EMPTY-LATTICE LEVELS OF THE FCC AND BCC LATTICES: PROBLEMS WITH SOLUTIONS

Conventions for all problems. The edge of the conventional cube is a, and components refer to the cube axes. Wavevectors are measured in units of 2π/a: k = (2π/a)κ and G = (2π/a)g, where G is a reciprocal lattice vector. Energies are measured in units of

e₀ = (ħ²/2m)(2π/a)², with ε = E/e₀.

The potential is zero everywhere. A number in brackets behind a level is its degeneracy, the number of independent orbital states at the given k. Spin is not counted in it.

PROBLEM 1. Energies at a fixed k

Show that the levels at wavevector k are ε = |κ + g|², with one state for each g.

Solution. A Bloch state of wavevector k is exp(ik·r) times a function with the period of the lattice. The Fourier series of that function contains the waves exp(iG·r), so the Bloch state is a sum of the plane waves

ψ_G(r) = exp[i(k + G)·r].

Each of these waves satisfies the free Schrödinger equation by itself:

−(ħ²/2m)∇²ψ_G = (ħ²/2m)|k + G|² ψ_G.

Waves with different G are orthogonal over a primitive cell, so they are independent. Together they span all Bloch states at k, and no further level exists. Division by e₀ gives

ε = |q|², q = κ + g.

The degeneracy of a level is therefore the number of vectors g that give the same length |q|.

PROBLEM 2. The permitted vectors g

Find the condition on the components of g = (g₁, g₂, g₃) for each lattice.

Solution. The primitive vectors must satisfy aᵢ·bⱼ = 2πδᵢⱼ.

(a) fcc. The direct vectors are (a/2)(0,1,1), (a/2)(1,0,1) and (a/2)(1,1,0). The reciprocal vectors, in units of 2π/a, are

(−1,1,1), (1,−1,1), (1,1,−1).

With integers n₁, n₂, n₃ their general sum is

g = (−n₁+n₂+n₃, n₁−n₂+n₃, n₁+n₂−n₃).

Any two components differ by an even number, so the three are all even or all odd. Conversely, if three integers have equal parity, then n₁ = (g₂+g₃)/2, n₂ = (g₁+g₃)/2 and n₃ = (g₁+g₂)/2 are integers. The condition is thus necessary and sufficient.

(b) bcc. The direct vectors are (a/2)(−1,1,1), (a/2)(1,−1,1) and (a/2)(1,1,−1). The reciprocal vectors, in units of 2π/a, are

(0,1,1), (1,0,1), (1,1,0).

Their general sum is g = (n₂+n₃, n₁+n₃, n₁+n₂), and its components add up to 2(n₁+n₂+n₃), an even number. Conversely, if g₁+g₂+g₃ is even, then nᵢ = (g₁+g₂+g₃)/2 − gᵢ is an integer for each i.

Result: fcc requires g₁, g₂, g₃ all even or all odd; bcc requires g₁+g₂+g₃ even.

PROBLEM 3. fcc: the points Γ, X and L

Find the three lowest levels at Γ = (0,0,0) and X = (1,0,0), and the two lowest at L = (½,½,½).

Solution. The even and the odd vectors g are treated separately.

Γ. Here q = g.
• Even g: ε = 0 from one vector, then ε = 4 from the six vectors of type (±2,0,0), then ε = 8.
• Odd g: ε = 3 from the eight vectors (±1,±1,±1), then ε = 11.
In order: 0(1), 3(8), 4(6).

X. Adding κ = (1,0,0) changes the parity of the first component.
• Even g: q is (odd, even, even). The vectors (±1,0,0) give ε = 1, two states. The vectors (±1,±2,0) and (±1,0,±2) give ε = 5, eight states. The next value is 9.
• Odd g: q is (even, odd, odd). The vectors (0,±1,±1) give ε = 2, four states. The next value is 6.
In order: 1(2), 2(4), 5(8).

L. Every component of q is half an odd integer.
• Even g: each component is taken from …, −3/2, 1/2, 5/2, …. The choice (½,½,½) gives ε = 3/4, one state. Replacing one component by −3/2 gives ε = 1/4 + 1/4 + 9/4 = 11/4, three states. Replacing two gives 19/4.
• Odd g: each component is taken from …, −5/2, −1/2, 3/2, …. These are the same numbers with opposite sign, so the same energies and counts appear again.
In order: 3/4(2), 11/4(6).

PROBLEM 4. fcc: the points K and W

Find the lowest level at K = (3/4,3/4,0) and at W = (1,½,0).

Solution.

K.
• Even g: the first two components of q come from …, −5/4, 3/4, …, and the third is even. The shortest vector is (3/4,3/4,0), with ε = 9/16 + 9/16 = 9/8. Replacing one 3/4 by −5/4 raises ε by 1, to 17/8.
• Odd g: the first two components come from …, −1/4, 7/4, …, and the third is odd. The shortest vectors are (−1/4,−1/4,±1), with ε = 1/16 + 1/16 + 1 = 9/8.
The lowest level has one state from the first class and two from the second: 9/8(3).

W.
• Even g: the first component is odd, the second comes from …, −3/2, 1/2, …, and the third is even. The shortest vectors are (±1,½,0), with ε = 5/4.
• Odd g: the first component is even, the second comes from …, −1/2, 3/2, …, and the third is odd. The shortest vectors are (0,−½,±1), with ε = 5/4.
Two states from each class give 5/4(4).

PROBLEM 5. bcc: the points Γ, N, P and H

Find the two lowest levels at Γ, and the lowest level at N = (½,½,0), P = (½,½,½) and H = (1,0,0).

Solution. The condition is now that g₁+g₂+g₃ is even.

Γ. An integer and its square have equal parity, so ε = g₁²+g₂²+g₃² is even. The value 0 belongs to g = 0. The value 2 needs two components ±1 and one component 0: three positions for the zero times four sign choices make twelve vectors. Result: 0(1), 2(12).

N. The first two components of q are half odd integers, so ε ≥ 1/4 + 1/4 = 1/2. Equality requires g₁ and g₂ to be 0 or −1, and g₃ = 0. The even sum leaves g = (0,0,0) and g = (−1,−1,0). Result: 1/2(2).

P. All three components of q are half odd integers, so ε ≥ 3/4. Equality requires each gᵢ to be 0 or −1. The even sum permits no −1 (one vector) or two of them (three vectors). Result: 3/4(4).

H. The components of q now have an odd sum, so ε is odd and at least 1. All six vectors (±1,0,0), (0,±1,0), (0,0,±1) have an odd sum and are permitted. Result: 1(6).

Summary of Problems 3 to 5, lowest levels in units of e₀:

fcc
  Γ   0(1), 3(8), 4(6)
  X   1(2), 2(4), 5(8)
  L   3/4(2), 11/4(6)
  K   9/8(3)
  W   5/4(4)

bcc
  Γ   0(1), 2(12)
  N   1/2(2)
  P   3/4(4)
  H   1(6)

PROBLEM 6. bcc: the N level and the filling of the bands

(a) Show that the second band of the empty bcc lattice begins at the N level.
(b) A bcc crystal has one atom per primitive cell and z free electrons per atom. Find its Fermi energy at zero temperature.
(c) For which z does the Fermi energy equal the N level?

Solution.

(a) Two different states at the same k have vectors q and q′ = q + g with g ≠ 0. The triangle inequality gives |g| ≤ |q| + |q′|, so the longer of the two has length at least |g|/2. By Problem 5 the shortest nonzero g has |g|² = 2. The upper state therefore has

ε ≥ |g|²/4 ≥ 1/2.

At N both states have ε = 1/2, so the bound is reached there. Below ε = 1/2 each k has at most one orbital state.

(b) Take a large crystal of M primitive cells with periodic boundary conditions. It has M permitted wavevectors in one primitive cell of the reciprocal lattice. In units of (2π/a)³ the volume of that cell is the absolute value of the determinant of the vectors in Problem 2(b), which is 2. The density of permitted q is then M/2, and two spin directions make it M. A filled sphere of radius κ_F holds

zM = M · (4π/3)κ_F³.

Hence

κ_F = (3z/4π)^(1/3), E_F = e₀ (3z/4π)^(2/3).

(c) The N level is reached when κ_F² = 1/2, that is κ_F = 1/√2:

z_N = (4π/3)(1/√2)³ = √2 π/3 = 1.48.

PROBLEM 7. The N level of bcc sodium against the Fermi energy

Treat bcc sodium as an empty lattice with a = 4.23 Å. The model assumes z = 1 free electron per atom, with the free-electron mass. Compare the N level with E_F at zero temperature, and state which bands are occupied.

Solution. The energy unit is

e₀ = (ħ²/2m)(2π/a)² = 8.41 eV.

From Problem 5, the doubly degenerate N level lies at

E_N = e₀/2 = 4.20 eV.

From Problem 6(b), the Fermi radius and the Fermi energy are

κ_F = (3/4π)^(1/3) = 0.620,
E_F = κ_F² e₀ = 3.24 eV.

Both energies are measured from the lowest level at Γ. The N level lies above the Fermi energy by

E_N − E_F = 0.968 eV.

The distance from Γ to N is 1/√2 = 0.707 in units of 2π/a, which exceeds κ_F. The ratio

E_F/E_N = 2(3/4π)^(2/3) = 0.770

does not contain a. The order of the two levels is therefore the same for every cube edge in this model, as long as z = 1.

By Problem 6(a) the second band begins at E_N. Since E_F < E_N, the second band is empty. The first band offers two spin states per primitive cell and receives one electron, so it is half filled. The occupied states form a sphere that lies wholly inside the first Brillouin zone: a point on the zone boundary is equally far from Γ and from some other reciprocal lattice point, so it carries two states of equal energy and has E ≥ E_N.

The Fermi energy cuts the first band shortly before N and stays below the second band all the way from Γ to N, where the two bands meet at E_N. The curves are the two lowest bands of the empty bcc lattice along κ = (t,t,0), with a = 4.23 Å and z = 1 held fixed.

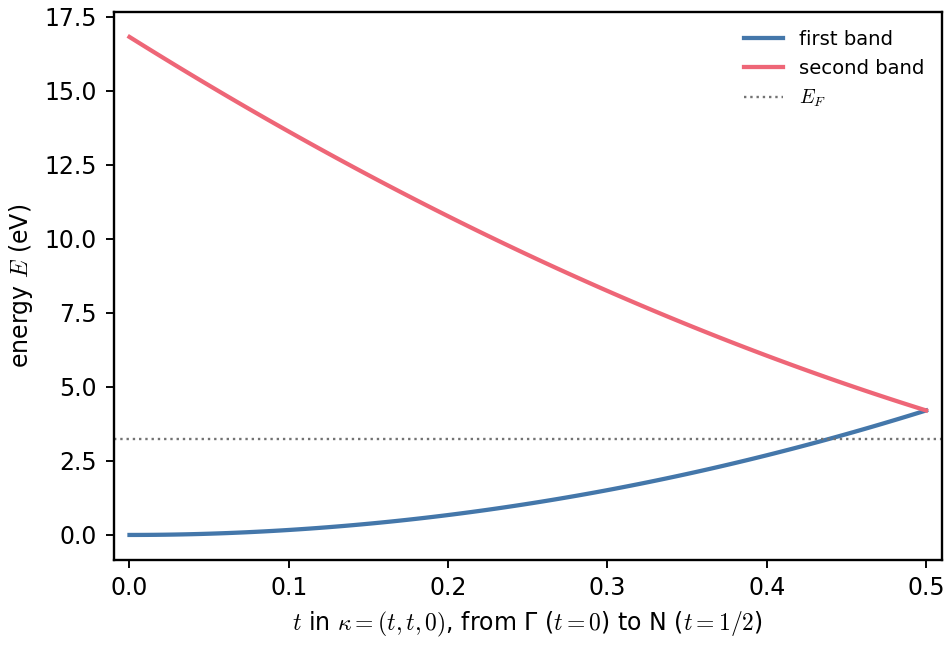

Answer: in the empty-lattice model of bcc sodium, E_N = 4.20 eV lies above E_F = 3.24 eV, and the Fermi sphere does not reach the zone boundary.